# Effective capacitance of a wire by charge matching

A driver's timing law may be stated for a single grounded capacitor, while a resistive wire presents capacitance behind resistance. This guide derives the single capacitor that takes the same charge as the wire model during the driver's output ramp. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

The load is a pi network with three constant, positive elements:

- a near capacitor $C_1$ from the driver output to ground;
- a resistor $R$ from the driver output to a far node;
- a far capacitor $C_2$ from the far node to ground.

Voltages are measured from ground. The near voltage is $v_1(t)$, the far voltage is $v_2(t)$, and the current $i(t)$ counts as positive when it flows from the driver into the load. Both capacitors are uncharged at $t=0$.

The driver output is a linear ramp of height $V$ and duration $T$:

$$v_1(t)=V\,\frac{t}{T},\qquad 0\le t\le T .$$

The **effective capacitance** $C_{\rm eff}$ is defined by charge matching: a lone capacitor $C_{\rm eff}$, driven by the same ramp, takes the same charge between $t=0$ and $t=T$ as the pi load. The lone capacitor ends at voltage $V$, so its charge is $C_{\rm eff}V$. Hence

$$C_{\rm eff}=\frac{1}{V}\int_0^T i(t)\,dt .$$

> **Predict.** Which charge at the end of the ramp is known without solving any equation, and which one needs work?

The near capacitor ends at the ramp voltage, so it holds $C_1V$. The far capacitor holds $C_2v_2(T)$, and $v_2(T)$ has to be found. The resistor stores no charge, so everything the driver has delivered sits on these two capacitors:

$$C_{\rm eff}=C_1+C_2\,\frac{v_2(T)}{V}.$$

The task is reduced to one number, the fraction of the ramp height that the far node has reached at time $T$.

## 2. The far node

> **Predict.** Write the current balance at the far node. Which combination of elements sets its time scale?

The current through $R$ is the current that charges $C_2$:

$$\frac{v_1-v_2}{R}=C_2\frac{dv_2}{dt}.$$

With $\tau=RC_2$ and the ramp inserted, this becomes

$$\tau\frac{dv_2}{dt}+v_2=V\frac{t}{T},\qquad v_2(0)=0 .$$

The near capacitor is absent from this equation, because the ramp fixes $v_1$ whatever current $C_1$ draws.

Divide by $\tau$ and multiply by $e^{t/\tau}$. The left side becomes a total derivative:

$$\frac{d}{dt}\left(e^{t/\tau}v_2\right)=\frac{V}{T\tau}\,t\,e^{t/\tau}.$$

Integrate from $0$ to $t$. Integration by parts gives

$$\int_0^t u\,e^{u/\tau}du=\tau t\,e^{t/\tau}-\tau^2\left(e^{t/\tau}-1\right).$$

Multiplying by $e^{-t/\tau}V/(T\tau)$ yields

$$v_2(t)=\frac{V}{T}\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

Check it by substitution. The derivative is $dv_2/dt=(V/T)(1-e^{-t/\tau})$. Multiplied by $\tau$ it cancels the bracketed exponential term in $v_2$, and $Vt/T$ remains. At $t=0$ the voltage vanishes, as required.

## 3. The matched charge

> **Predict.** Set $t=T$ and insert the far voltage into the charge balance. What multiplies $C_2$?

At the end of the ramp,

$$\frac{v_2(T)}{V}=1-\frac{\tau}{T}\left(1-e^{-T/\tau}\right).$$

The effective capacitance is therefore

$$\boxed{C_{\rm eff}=C_1+C_2\left[1-\frac{\tau}{T}\left(1-e^{-T/\tau}\right)\right],\qquad \tau=RC_2 .}$$

The height $V$ has cancelled, because the load is linear.

The same result follows from the current. The near capacitor draws $C_1V/T$, and the far one draws $C_2\,dv_2/dt$, so

$$i(t)=\frac{V}{T}\left[C_1+C_2\left(1-e^{-t/\tau}\right)\right].$$

Its integral up to time $t$ is the delivered charge

$$q(t)=\frac{V}{T}\left[(C_1+C_2)\,t-C_2\tau\left(1-e^{-t/\tau}\right)\right],$$

and $q(T)/V$ reproduces the boxed formula.

**A falling ramp.** Let both nodes start at $V$ and let the output fall as $v_1=V(1-t/T)$. The drops $w_1=V-v_1$ and $w_2=V-v_2$ obey $w_1=Vt/T$, $\tau\,dw_2/dt=w_1-w_2$ and $w_2(0)=0$. These are the equations already solved, so the charge removed is $q(T)$ and $C_{\rm eff}$ is unchanged.

## 4. Shape of the result

Let $x=T/\tau$ be the ramp duration in units of the far time constant, and define

$$f(x)=1-\frac{1-e^{-x}}{x},\qquad C_{\rm eff}=C_1+C_2f(x).$$

> **Predict.** Does a slower ramp raise or lower $C_{\rm eff}$? Between which bounds does it move?

An integral form answers both questions. Since $\int_0^1e^{-xu}du=(1-e^{-x})/x$,

$$f(x)=\int_0^1\left(1-e^{-xu}\right)du .$$

For $x>0$ and $0<u\le1$ the integrand lies between 0 and 1. Hence $0<f(x)<1$, and

$$C_1<C_{\rm eff}<C_1+C_2 .$$

Differentiating under the integral gives

$$f'(x)=\int_0^1u\,e^{-xu}du>0,\qquad f''(x)=-\int_0^1u^2e^{-xu}du<0 .$$

So $f$ rises with $x$ and is concave. A slower ramp raises $C_{\rm eff}$, with diminishing returns.

**Slow ramp.** Since $1-f(x)=(1-e^{-x})/x<1/x$, the far capacitor counts in full as $x\to\infty$, and $C_{\rm eff}\to C_1+C_2$.

**Fast ramp.** Expanding the integrand in powers of $x$ gives $f(x)=x/2-x^2/6+\dots$ To first order,

$$C_{\rm eff}\simeq C_1+\frac{C_2T}{2\tau}=C_1+\frac{T}{2R}.$$

> **Predict.** Why has $C_2$ dropped out of the fast-ramp result?

During the ramp $v_2/v_1=f(t/\tau)\le f(x)$, which vanishes as $x\to0$. To this order $v_2$ can therefore be neglected beside $v_1$ in the resistor current $(v_1-v_2)/R$. The resistor then carries $Vt/(TR)$, whose integral over the ramp is $VT/(2R)$. Dividing by $V$ gives $T/(2R)$, in which the far capacitor has no part.

## 5. What matching leaves different

> **Predict.** The two loads take equal charge over the ramp. Do they draw equal current at each instant?

The lone capacitor draws the constant current $C_{\rm eff}V/T$. The pi load starts at $C_1V/T$ and its current then rises. Setting the two currents equal gives $1-e^{-t/\tau}=f(x)$, so they cross at

$$t_c=\tau\ln\frac{x}{1-e^{-x}} .$$

The constant current is the time average of the rising one, so $t_c$ lies inside the ramp. Before $t_c$ the lone capacitor draws more current, and afterwards it draws less. Its lead in charge grows from zero and then shrinks back to zero at $T$. At every intermediate time the pi load has therefore taken less charge than its substitute.

**The charge window belongs to the definition.** Suppose the charges are matched up to $\theta T$, with $0<\theta\le1$. The lone capacitor then stands at $\theta V$, and

$$\frac{q(\theta T)}{\theta V}=C_1+C_2\left[1-\frac{1-e^{-\theta x}}{\theta x}\right]=C_1+C_2f(\theta x).$$

> **Predict.** Does matching over the first half of the ramp give a larger or smaller capacitance?

Because $f$ rises, $f(x/2)<f(x)$, and the half-ramp value is smaller. The boxed formula belongs to $\theta=1$.

**The charge still to come.** Let the driver hold $v_1=V$ after the ramp. Then $C_1$ draws no current, and the far node obeys $\tau\,dv_2/dt=V-v_2$. Its remaining gap closes as

$$V-v_2(t)=\left[V-v_2(T)\right]e^{-(t-T)/\tau}.$$

Integrating the resistor current $(V-v_2)/R$ from $T$ to infinity gives

$$\frac{\tau}{R}\left[V-v_2(T)\right]=C_2\left[V-v_2(T)\right]=(C_1+C_2-C_{\rm eff})V .$$

Ramp charge and later charge add up to $(C_1+C_2)V$. The far capacitor's missing share is delayed, and none of it is lost.

## 6. Letting the driver choose its ramp

So far $T$ was given. Now suppose that the driver, loaded by a lone capacitor $C$, produces a ramp of duration

$$T=T_0+\rho C,\qquad T_0\ge0,\quad \rho>0 .$$

Here $T_0$ is the unloaded ramp duration and $\rho$ is a slope with the dimension of resistance. As a further premise, the pi load gives the ramp that this law assigns to $C_{\rm eff}$.

> **Predict.** What obstructs a direct evaluation of $C_{\rm eff}$?

The capacitance depends on $T$, and $T$ depends on the capacitance. Insert $C_{\rm eff}=C_1+C_2f(x)$ into the law and divide by $\tau=RC_2$:

$$x=x_0+\beta f(x),\qquad x_0=\frac{T_0+\rho C_1}{\tau},\qquad \beta=\frac{\rho}{R}.$$

**There is one positive solution.** Consider $h(x)=x_0+\beta f(x)-x$, with $f(0)=0$ taken as its limit.

- At zero, $h(0)=x_0>0$.
- Since $f<1$, $h(x)\to-\infty$ as $x\to\infty$. By continuity a positive root exists.
- Suppose there were two roots $a<b$. Since $f$ is concave, so is $h$, and $h(a)\ge(1-a/b)\,h(0)+(a/b)\,h(b)=(1-a/b)\,x_0>0$. This contradicts $h(a)=0$.

Call the root $x_*$.

> **Predict.** Start from the ramp that the full capacitance $C_1+C_2$ would give, and insert each $x$ into the right side to get the next. Do the values rise, fall or oscillate?

The start is $x^{(0)}=x_0+\beta$, and the rule is $x^{(n+1)}=x_0+\beta f(x^{(n)})$. Since $f<1$, the start lies above $x_*$. For any $x^{(n)}>x_*$ two facts hold:

1. $f$ is increasing, so $x^{(n+1)}>x_0+\beta f(x_*)=x_*$.
2. $h$ is negative beyond its single root, so $x^{(n+1)}<x^{(n)}$.

The values fall and remain above $x_*$, so they converge. By continuity their limit solves the equation, and the limit is $x_*$.

## 7. From a uniform wire to the pi load

The elements of the pi load now have to come from a wire. Take a uniform line of length $\ell$ with resistance $r$ and capacitance $c$ per length, no inductance, no leakage and an open far end. Its totals are $R_w=r\ell$ and $C_w=c\ell$.

At position $z$ from the driver, with zero initial charge, the Laplace-transformed voltage $\hat v$ and current $\hat\imath$ obey

$$\frac{d\hat v}{dz}=-r\,\hat\imath,\qquad \frac{d\hat\imath}{dz}=-s\,c\,\hat v .$$

Eliminating the current gives $d^2\hat v/dz^2=k^2\hat v$ with $k^2=src$.

> **Predict.** Which hyperbolic function of $\ell-z$ satisfies the open-end condition?

No current flows at $z=\ell$, so the voltage slope vanishes there and $\hat v\propto\cosh k(\ell-z)$. The input admittance is

$$Y_w(s)=\frac{\hat\imath(0)}{\hat v(0)}=\frac{k}{r}\tanh k\ell .$$

Put $y=k\ell$, so that $y^2=sR_wC_w$ and $Y_w=(y\tanh y)/R_w$. With $y\tanh y=y^2-y^4/3+2y^6/15-\dots$,

$$Y_w=sC_w-\frac{s^2R_wC_w^2}{3}+\frac{2s^3R_w^2C_w^3}{15}-\dots$$

The pi load has the admittance

$$Y_\pi=sC_1+\frac{sC_2}{1+sRC_2}=s(C_1+C_2)-s^2RC_2^2+s^3R^2C_2^3-\dots$$

The pi load is chosen so that these three coefficients agree:

$$C_1+C_2=C_w,\qquad RC_2^2=\frac{R_wC_w^2}{3},\qquad R^2C_2^3=\frac{2R_w^2C_w^3}{15}.$$

> **Predict.** Which combination of the last two equations removes $R$?

Square the second and divide by the third. The left side becomes $C_2$, and the right side is $\frac19\cdot\frac{15}{2}C_w$. Then the second equation gives $R$ and the first gives $C_1$:

$$C_2=\frac56C_w,\qquad C_1=\frac16C_w,\qquad R=\frac{12}{25}R_w,\qquad \tau=RC_2=\frac25R_wC_w .$$

## 8. Numerical illustration: a strong inverter on a long line

The system is a model metal line of length 1 mm driven by a model inverter. The line has an assumed resistance of 500 Ω/mm and an assumed capacitance of 200 fF/mm. The inverter has an assumed unloaded ramp duration $T_0$ of 10 ps and an assumed slope $\rho$ of 200 Ω. "Strong" means here that $\rho$ is smaller than the line resistance $R_w$. The numbers below belong to this model.

**Load.** The line totals are $R_w$ = 500 Ω and $C_w$ = 200 fF. The pi elements follow:

- $C_1$ = 33.3 fF
- $C_2$ = 167 fF
- $R$ = 240 Ω
- $\tau$ = 40 ps

**Driver equation.** The two constants are $x_0$ = 0.417 and $\beta$ = 0.833.

> **Predict.** The first ramp estimate uses the full wire capacitance. Will the consistent ramp be longer or shorter?

By Section 6 the iterates fall, so it is shorter. In the table, each capacitance is computed from the ramp in its own row. The capacitances of steps 0 to 2 set the ramp of the following step, and the last row is the solution of the driver equation.

| Step | Ramp duration (ps) | $C_1+C_2f$ (fF) |
|---|---|---|
| 0 | 50 | 105 |
| 1 | 31.0 | 84.0 |
| 2 | 26.8 | 78.5 |
| 3 | 25.7 | 77.0 |
| Root | 25.3 | 76.5 |

**Result.** The root is $x_*$ = 0.632. The consistent ramp lasts 25.3 ps, and

$C_{\rm eff}$ = 76.5 fF.

This is less than half of the wire's total capacitance. At the end of the ramp the far node of the pi load has reached 25.9 % of the ramp height. The driver has then delivered 38.2 % of the final charge, and the remaining 61.8 % flows while the output is held at its final voltage. The currents of the pi load and of its substitute cross 12.0 ps after the start of the ramp.

The ramp duration $T$ is varied in the plot, which shows the effective capacitance of the pi load and the lone capacitance that the driver law assigns to the same ramp. Held fixed are $C_1$ = 33.3 fF, $C_2$ = 167 fF, $R$ = 240 Ω, $T_0$ = 10 ps and $\rho$ = 200 Ω. The two curves cross at the consistent ramp, well below the line that marks the full capacitance $C_1+C_2$.

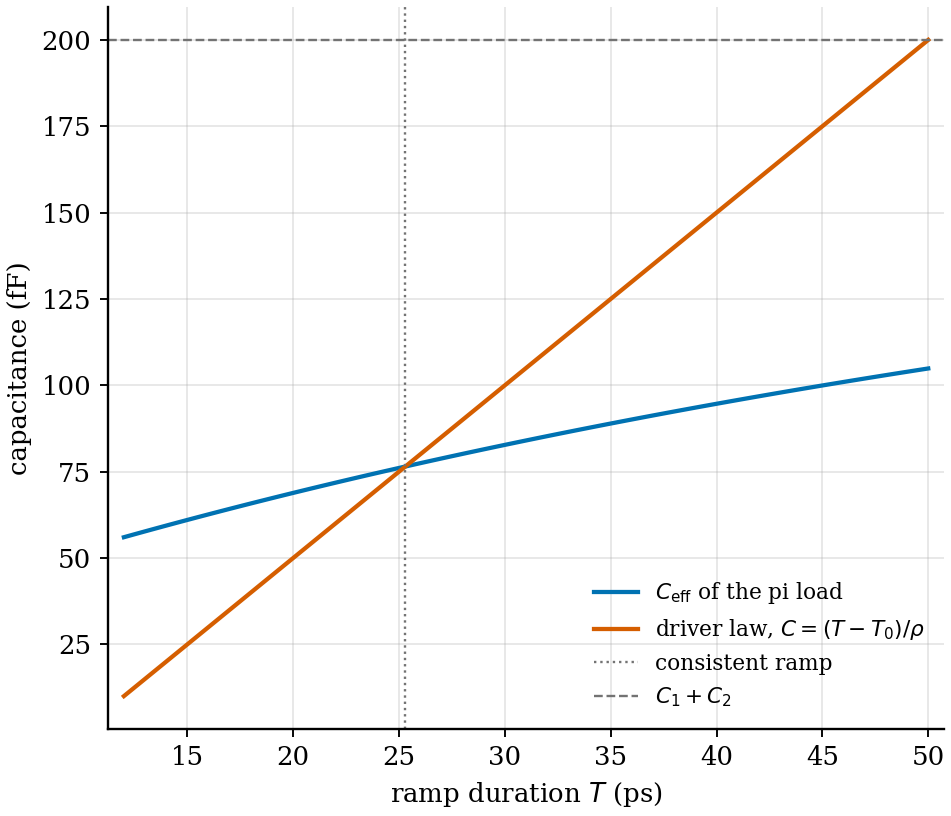

